\section*{Seed resistivity and dead layer from the drop in a blind via}

I model a tungsten seed in a blind cylindrical via of diameter $d=$ 3 $\mu$m and depth $L=$ 60 $\mu$m. The plating current density has the uniform magnitude $i=$ 1 mA/cm$^2$ on wall and floor. The seed has thickness $h\ll d$, of which a dead layer $h_0$ carries no current. The rest has resistivity $\rho$, and both parameters are the same for all seeds. The mouth is an equipotential, the deposit adds no conductance, and $V>0$ is the potential of the floor's rim minus that of the mouth.

\textbf{Problem.} These readings are made up for the exercise and rounded to whole nanovolts:
\begin{center}
\begin{tabular}{lccc}
$h$ (nm) & 12 & 22 & 42 \\
$V$ (nV) & 331 & 167 & 84
\end{tabular}
\end{center}
Each reading has an independent standard error $\sigma=$ 1 nV, rounding included; $h$, $i$, $L$ and $d$ are taken as free of error. I want $\rho$, $h_0$ and the smallest $h$ that keeps $V$ within $V_m=$ 100 nV.

\textbf{Forward model.} At depth $z$ the wall seed carries all current collected below it, through a cross-section $\pi d(h-h_0)$:
\begin{equation}
\frac{dV}{dz}=\frac{\rho i\,[\pi d(L-z)+\pi d^2/4]}{\pi d\,(h-h_0)} .
\end{equation}
Integrating from mouth to floor gives
\begin{equation}
V=\frac{K}{h-h_0},\qquad K=\rho i L\left(\frac L2+\frac d4\right).
\end{equation}

\textbf{Inversion.} I use the thinnest seed (1) and the thickest (2). Equating $V_1(h_1-h_0)$ and $V_2(h_2-h_0)$, both equal to $K$, I get
\begin{equation}
h_0=\frac{h_1V_1-h_2V_2}{V_1-V_2},\qquad
K=\frac{(h_2-h_1)V_1V_2}{V_1-V_2}.
\end{equation}
Dividing $K$ by $iL(L/2+d/4)$ yields $\rho=$ 183 n$\Omega\,$m, and $h_0=$ 1.80 nm. The middle seed, left out of the inversion, should then show 167.2 nV; its reading agrees within $\sigma$.

\textbf{Errors.} With $A=(h_2-h_1)/(V_1-V_2)^2$, differentiation gives
\begin{equation}
\delta h_0=A(V_2\,\delta V_1-V_1\,\delta V_2),\qquad
\delta K=A(V_1^2\,\delta V_2-V_2^2\,\delta V_1).
\end{equation}
To first order, independent reading errors therefore give
\begin{equation}
\sigma_{h_0}=A\sigma\sqrt{V_1^2+V_2^2},\qquad
\sigma_K=A\sigma\sqrt{V_1^4+V_2^4},
\end{equation}
and $\sigma_\rho/\rho=\sigma_K/K$. I find $\sigma_{h_0}=$ 0.17 nm and $\sigma_\rho=$ 2.9 n$\Omega\,$m. The covariance of $h_0$ and $K$ is $-A^2\sigma^2(V_1^3+V_2^3)$, so their errors are anticorrelated.

\textbf{Minimum thickness.} The condition $V\le V_m$ requires
\begin{equation}
h\ge h_{\min}=h_0+\frac{K}{V_m}.
\end{equation}
Inserting $\delta h_0$ and $\delta K$ before squaring keeps the covariance:
\begin{equation}
\sigma_{h_{\min}}=\frac{A\sigma}{V_m}\sqrt{V_2^2(V_m-V_2)^2+V_1^2(V_1-V_m)^2}.
\end{equation}
The result is $h_{\min}=$ 35.6 nm with standard error 0.38 nm. Adding the errors of $h_0$ and $K/V_m$ as if independent would give 0.57 nm, which is too large.

The plot below shows $V=K/(h-h_0)$ with the inferred $K$ and $h_0$, together with the three readings, for fixed $d=$ 3 $\mu$m, $L=$ 60 $\mu$m and $i=$ 1 mA/cm$^2$. The curve passes through the two outer readings by construction, and the middle one tests it. It falls to $V_m=$ 100 nV at $h_{\min}$, and thinner seeds exceed the allowance.

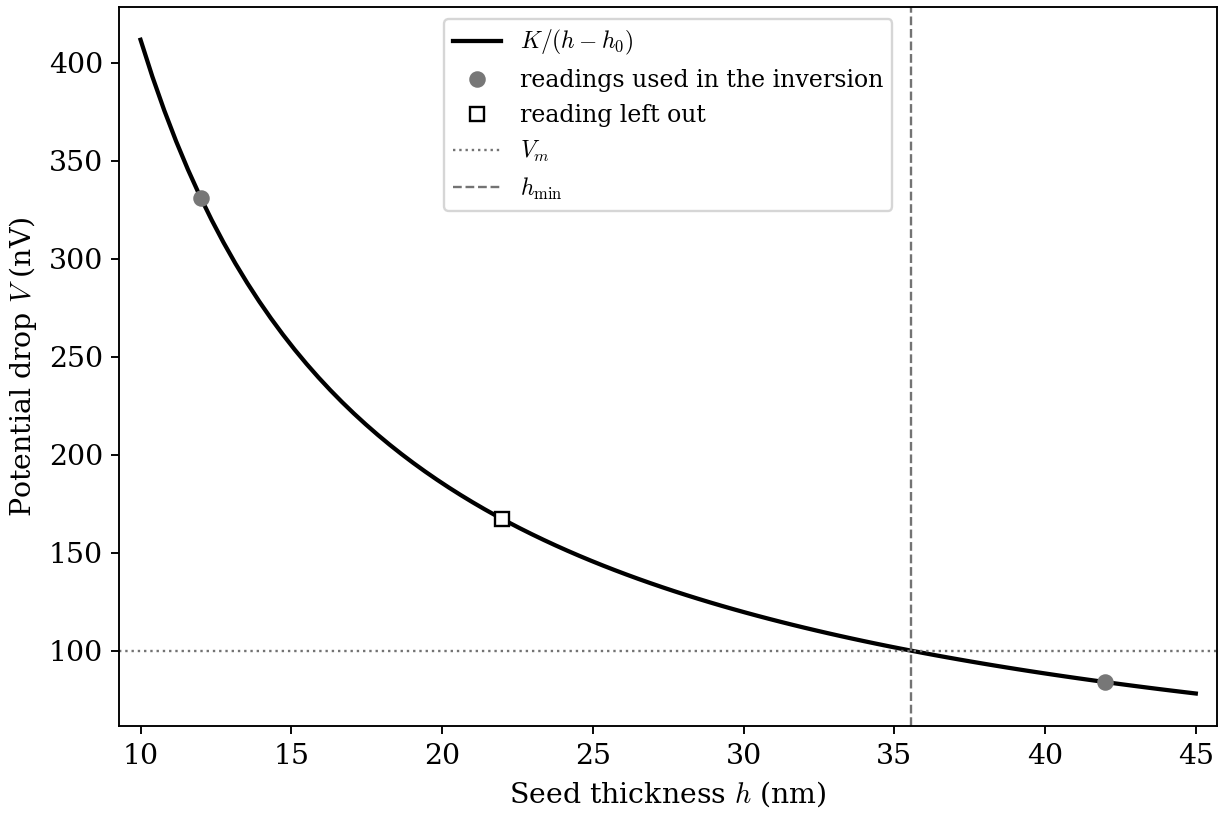

If I relax the allowance to 1 mV, the conducting part $K/V_m$ shrinks to 3.38 pm, less than the Bohr radius. A continuous conducting layer is then no longer a valid premise, so this allowance sets no usable film thickness.